## Question

I follow the slow temperature drift of a silicon wafer with a pyrometer and smooth the readings with a scalar Kalman filter. Between readings the temperature takes a random step of variance $q$, and each reading has error variance $r$. The gain settles to a constant. What is that constant, how good is the resulting estimate, and is there a smallest example in which I can see the answer without first solving a Riccati equation?

## Answer

With $\rho=q/r$, the steady gain and the error variance just after an update are

$$K=\frac{-\rho+\sqrt{\rho^2+4\rho}}{2},\qquad P=Kr .$$

The smallest example is one drift step followed by one reading, with $q=r/2$. There the gain is $1/2$, and the filter takes a plain average.

### Model and conventions

Let $x_k$ be the wafer temperature at reading $k$, and $y_k$ the reading:

$$x_k=x_{k-1}+w_k,\qquad y_k=x_k+v_k .$$

The steps $w_k$ and reading errors $v_k$ have zero mean and variances $q>0$ and $r>0$. They are uncorrelated with each other, from one time to another, and with the initial estimation error. The estimate is updated by

$$\hat x_k=\hat x_{k-1}+K_k\,(y_k-\hat x_{k-1}),$$

and $K_k$ is chosen to minimise the variance $P_k$ of the error $e_k=x_k-\hat x_k$. Thus $P_k$ refers to the moment after reading $k$ has been used. Just before that reading, the error variance is $M_k=P_{k-1}+q$.

### The smallest model: one step, one reading

Take $q=r/2$ and start from an estimate with error variance $r/2$.

1. **Drift.** The step adds $r/2$, so the predicted temperature has error variance $r$.
2. **Reading.** The pyrometer supplies a second value, also with error variance $r$ and with an uncorrelated error.
3. **Update.** Two equally uncertain, uncorrelated values are best combined with equal weights. So $K=1/2$, and the new error variance is $(r+r)/4=r/2$.

The variance is back at its starting value, so the next cycle repeats the same arithmetic. The general formula agrees: at $\rho=1/2$ the square root is $3/2$, which gives $K=1/2$ and $P=r/2$.

For numbers, assume a model pyrometer channel with $r=$ 4 K² and $q=$ 2 K². The updated variance is 2 K², a standard deviation of 1.41 K. If the prediction is 1000 K and the reading is 1003 K, the updated estimate is 1001.5 K.

### Does the filter reach this cycle by itself?

Suppose there is no earlier information. The first estimate is then the first reading, so $P_1=r$. Write $p_n=P_n/r$. Combining two uncorrelated values of variances $M$ and $r$ with the best weights gives variance $Mr/(M+r)$, so for $q=r/2$

$$p_{n+1}=\frac{p_n+1/2}{p_n+3/2},\qquad p_1=1 .$$

Subtracting $1/2$ from both sides, and separately adding 1 to both sides, then dividing the two results, gives

$$\frac{p_{n+1}-1/2}{p_{n+1}+1}=\frac14\,\frac{p_n-1/2}{p_n+1}.$$

The fraction starts at $1/4$, hence

$$p_n=\frac{1/2+4^{-n}}{1-4^{-n}}\;\longrightarrow\;\frac12 .$$

| Reading $n$ | Gain $K_n=p_n$ | $P_n$ (K²) |
|---|---|---|
| 1 | 1.000 | 4.000 |
| 2 | 0.6000 | 2.400 |
| 3 | 0.5238 | 2.095 |
| 4 | 0.5059 | 2.024 |

The third row can be checked without any recursion. Fit all three temperatures at once by minimising

$$\sum_{k=1}^{3}\frac{(y_k-x_k)^2}{r}+\sum_{k=2}^{3}\frac{(x_k-x_{k-1})^2}{q}.$$

For $q=r/2$ the error covariance of this weighted least-squares fit is

$$r\begin{pmatrix}3&-2&0\\-2&5&-2\\0&-2&3\end{pmatrix}^{-1}.$$

Its last diagonal element is 0.5238 $r$, the same as $P_3$ from the recursion.

### The general statement

For any $q$ and $r$, the update equation gives

$$e_k=(1-K_k)(e_{k-1}+w_k)-K_kv_k .$$

The three errors on the right are uncorrelated, so

$$P_k=(1-K_k)^2M_k+K_k^2r .$$

This is a quadratic in $K_k$ with positive curvature $2(M_k+r)$. Its minimum lies at

$$K_k=\frac{M_k}{M_k+r},\qquad\text{where}\qquad P_k=\frac{M_kr}{M_k+r}=K_kr .$$

The relation $P_k=K_kr$ therefore holds at every optimal update, including those before the steady state. In the steady state $M=Kr+q$, and the gain equation becomes

$$K=\frac{K+\rho}{K+\rho+1}\quad\Longrightarrow\quad K^2+\rho K-\rho=0 .$$

The product of the roots is $-\rho<0$, so one root is positive and one negative. The gain $M/(M+r)$ is positive, which selects the formula at the top. Also $K^2=\rho(1-K)$, so $K<1$.

The approach to this value follows the pattern of the small model:

$$\frac{p_{n+1}-K}{p_{n+1}+K+\rho}=(1-K)^2\,\frac{p_n-K}{p_n+K+\rho}.$$

Since $0<1-K<1$, the variance converges to $Kr$ from any starting value $P\ge0$. At $K=1/2$ the factor is the $1/4$ found above.

### Your slow drift

Keep the same pyrometer, but assume a smaller step variance, $q=$ 0.04 K². The two cases compare as follows:

| Quantity | Smallest model | Slower drift |
|---|---|---|
| $\rho$ | 0.500 | 0.0100 |
| $K$ | 0.500 | 0.0951 |
| $P$ (K²) | 2 | 0.380 |
| $\sqrt P$ (K) | 1.41 | 0.617 |
| Factor $(1-K)^2$ | 0.250 | 0.819 |

The slower drift calls for a smaller gain: each new reading moves the estimate less, and the estimate averages over more of the past. The variance takes more readings to settle to its lower steady value, because the factor in the last row is closer to 1.

What if you kept the gain $1/2$ here? For a fixed gain $g$ with $0<g<2$, setting the error variance equal before and after one cycle gives

$$V(g)=\frac{(1-g)^2q+g^2r}{g(2-g)},\qquad
V'(g)=\frac{2r\,[\,g^2-\rho(1-g)\,]}{g^2(2-g)^2}.$$

The bracket is negative below $g=K$ and positive above it. The steady Kalman gain is thus also the best fixed gain. With $g=1/2$ the slow channel would have $V=(q+r)/3=$ 1.35 K², compared with 0.380 K² at the optimal gain.

The plot below shows $V(g)$ for the smallest model, $q=$ 2 K², and for the slower drift, $q=$ 0.04 K², both with $r=$ 4 K². Each curve has its minimum at its own Kalman gain, and the slow channel's variance rises on either side of $K=$ 0.0951. At $g=1$ the curves meet at $V=r$, because the estimate is then just the latest reading.

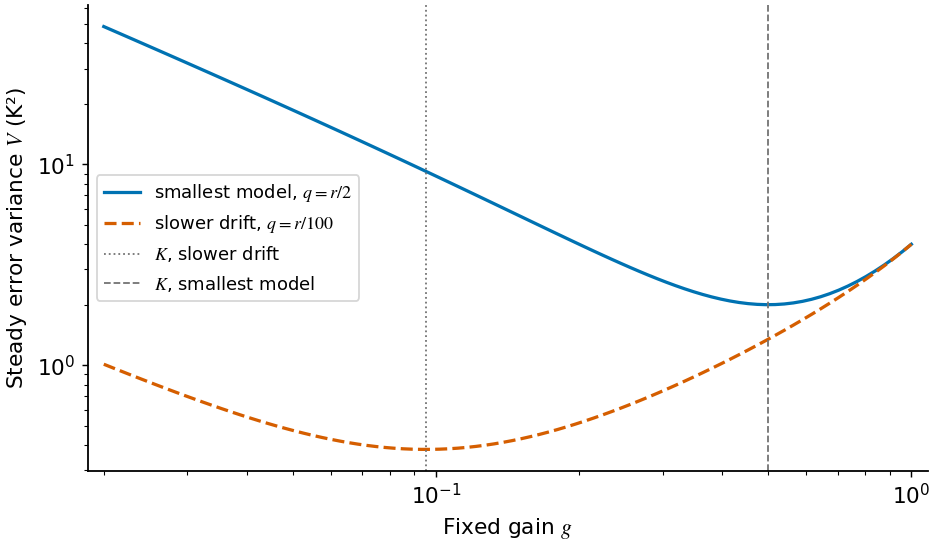

So to set your filter, form $\rho=q/r$ from the step variance per reading interval and the reading variance, compute $K$, and read off the error variance as $Kr$.